## Tunnelling depth probed by frequency

**Statement.** Electrons pass elastically between a semiconductor and traps at depth $x$ in its oxide, with time $\tau(x)=\tau_0e^{2\kappa x}$. The traps that respond at angular frequency $\omega$, with $\omega\tau_0<1$, lie near

$$x_\omega=\frac{1}{2\kappa}\ln\frac{1}{\omega\tau_0},$$

and each decade of frequency moves this depth by $\ln 10/(2\kappa)$, where $\ln 10$ is 2.303.

The comments below use a model of electrons entering SiO$_2$ from 4H-SiC. Its premises are a flat barrier, motion along $x$, one non-degenerate state per trap, no exchange with the gate, and an alternating potential that is the same at every trap as at the interface. Time dependence is $e^{i\omega t}$, and $q>0$ is the elementary charge.

**1. On "elastically": which time is $\tau$?** A trap with occupation $f$ exchanges electrons with semiconductor states of the same energy, whose Fermi occupation is $F$. With transition rate $\Gamma$, filling has the rate $\Gamma F(1-f)$ and emptying the rate $\Gamma(1-F)f$. The products $Ff$ cancel in the difference:

$$\frac{df}{dt}=\Gamma(F-f),\qquad \tau=\frac1\Gamma .$$

So $\tau$ is the relaxation time of the occupation and does not depend on $F$. The capture time of an empty trap is $\tau/F$. If its prefactor $\tau_0/F$ is put in place of $\tau_0$, the depth comes out too small by $\ln(1/F)/(2\kappa)$.

**2. On "$e^{2\kappa x}$": where does the 2 come from?** Let the barrier top lie $B$ above the trap energy, and let $m$ be the electron's mass in the oxide. The Schrödinger equation gives the decaying amplitude $e^{-\kappa x}$ with

$$\kappa=\frac{\sqrt{2mB}}{\hbar}.$$

The coupling to a trap is taken proportional to this amplitude. By Fermi's golden rule $\Gamma$ goes as the coupling squared, hence as $e^{-2\kappa x}$.

For an assumed barrier $B$ of 2.7 eV and an assumed mass of 0.4 free-electron masses, $\kappa$ is 5.32 nm$^{-1}$. The prefactor $\tau_0$ is assumed to be 10⁻¹⁰ s. All depths and frequencies below are those of this model.

**3. On "respond": the smallest model is one plane of traps.** Put $N$ traps per area at one depth and one energy. A small voltage $v$ shifts the Fermi level by $qv$ relative to the traps, so $\delta F=F(1-F)\,qv/(k_BT)$. The rate equation gives $\delta f=\delta F/(1+i\omega\tau)$. The current per area into the traps, divided by $v$, is

$$Y=\frac{i\omega C_t}{1+i\omega\tau},\qquad C_t=\frac{q^2N}{k_BT}F(1-F).$$

With $G=\operatorname{Re}Y$,

$$\frac{G}{\omega}=C_t\,\frac{\omega\tau}{1+\omega^2\tau^2}=\frac{C_t}{2}\operatorname{sech}\!\big[2\kappa(x-x_\omega)\big].$$

The second form follows from $\ln(\omega\tau)=2\kappa(x-x_\omega)$. The maximum is $C_t/2$, at $\omega\tau=1$, which is $x=x_\omega$. For one plane the statement therefore holds with "at" in place of "near".

The quantity to plot against frequency is $G/\omega$. The conductance itself has the slope $dG/d\omega=2C_t\omega\tau/(1+\omega^2\tau^2)^2>0$ and no maximum. The capacitance $\operatorname{Im}Y/\omega=C_t/(1+\omega^2\tau^2)$ is a step that has fallen to half its height at the same $\omega\tau=1$.

**4. On "$\omega$": angular frequency, in numbers.** With $\omega=2\pi\nu$ the model gives:

| $\nu$ (Hz) | $x_\omega$ (nm) |
|---|---|
| 1000 | 1.34 |
| 10000 | 1.12 |
| 100000 | 0.909 |

The step per decade is 0.216 nm, and a lower frequency reaches deeper. Writing $\nu$ where $\omega$ belongs adds $\ln(2\pi)/(2\kappa)$, here 0.173 nm, to every depth. The step per decade stays the same.

**5. On "moves this depth": two planes.** Take two planes with equal $C_t$ at depths $x_1<x_2$. Define

$$a=\kappa(x_2-x_1),\qquad \omega_m=\frac{e^{-\kappa(x_1+x_2)}}{\tau_0},\qquad u=\ln\frac{\omega}{\omega_m}.$$

Then $\ln(\omega\tau)$ equals $u-a$ for the first plane and $u+a$ for the second, and the responses add to

$$\frac{G}{\omega}=\frac{C_t}{2}\big[\operatorname{sech}(u-a)+\operatorname{sech}(u+a)\big]=C_t\,\frac{\cosh u\,\cosh a}{\cosh^2u+\sinh^2a}.$$

Move both planes deeper by $\ln10/(2\kappa)$. Then $a$ is unchanged and $\omega_m$ falls by a factor of 10, so the whole curve moves down by one decade without changing shape. This is the second half of the statement, and it holds in this model without approximation.

**6. The distance between two maxima is a different matter.** As a function of $\cosh u\ge1$, the last fraction rises until $\cosh u=\sinh a$ and then falls. There are two cases:

- If $\sinh a>1$, there are two maxima, at $u=\pm u_*$ with $\cosh u_*=\sinh a$.
- If $\sinh a\le1$, there is one maximum, at $u=0$, and the planes are not separated.

Two maxima thus require

$$x_2-x_1>\frac{\ln(1+\sqrt2)}{\kappa},$$

which is 0.166 nm here and is smaller than the step per decade.

The dip between the two maxima becomes shallower as the planes approach each other, and at the smallest distance a single maximum is left. The curves show $G/(\omega C_t)$ against $\nu$ for two planes with equal $C_t$ at distances of 0.3, 0.2 and 0.1 nm. Their mean depth is held at an assumed 0.95 nm, with $\kappa$ and $\tau_0$ as above.

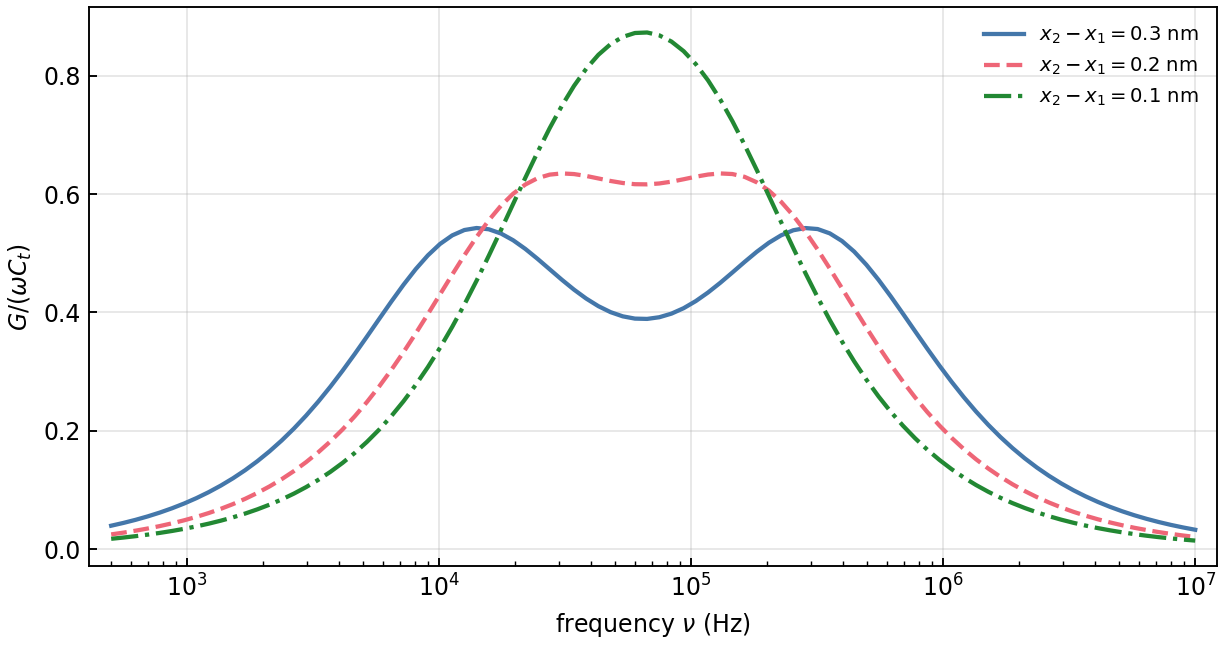

Since $\sinh a<\cosh a$, it follows that $u_*<a$: the overlap pulls the maxima together. For assumed depths of 0.8 nm and 1.1 nm the maxima lie at 2.91 × 10⁵ Hz and 1.43 × 10⁴ Hz. Inserted one by one into the formula for $x_\omega$, these frequencies give 0.808 nm and 1.09 nm. The apparent distance is 0.283 nm, against a true one of 0.300 nm. The true distance is recovered from the measured $u_*$ by

$$x_2-x_1=\frac{1}{\kappa}\operatorname{arsinh}(\cosh u_*).$$

For planes exactly one step $\ln10/(2\kappa)$ apart, $\sinh a=9/(2\sqrt{10})$. Their maxima are then 0.773 decades apart, whatever the values of $\kappa$ and $\tau_0$.

**7. On "near": from planes to a layer.** Let traps fill $0\le x\le d$ evenly, with constant trap capacitance $c$ per area and per depth. Because $d\tau=2\kappa\tau\,dx$, adding the planes gives

$$\frac{G}{\omega}=\frac{c}{2\kappa}\Big[\arctan\!\big(\omega\tau_0e^{2\kappa d}\big)-\arctan(\omega\tau_0)\Big].$$

In the limit $\omega\tau_0\to0$ and $\omega\tau_0e^{2\kappa d}\to\infty$ this becomes $\pi c/(4\kappa)$, which contains no frequency. An even layer has no maximum in this limit, and $x_\omega$ then marks the centre of the depths that contribute.

Their spread follows from the same sech. In that limit, a slab one step $\ln10/(2\kappa)$ thick and centred on $x_\omega$ supplies the fraction

$$\frac4\pi\arctan\frac{\sqrt{10}-1}{\sqrt{10}+1}$$

of $G/\omega$, or 61.0 percent. The rest comes from depths outside the slab, in equal parts from the two sides.

**8. The model beside the general statement.** One plane gives $x_\omega$ as the position of a maximum. Two planes give the shift per decade as a rigid displacement of the curve. The layer gives "near" its meaning: a symmetric weight $\operatorname{sech}[2\kappa(x-x_\omega)]$, whose centre moves by $\ln10/(2\kappa)$ per decade while its width stays fixed.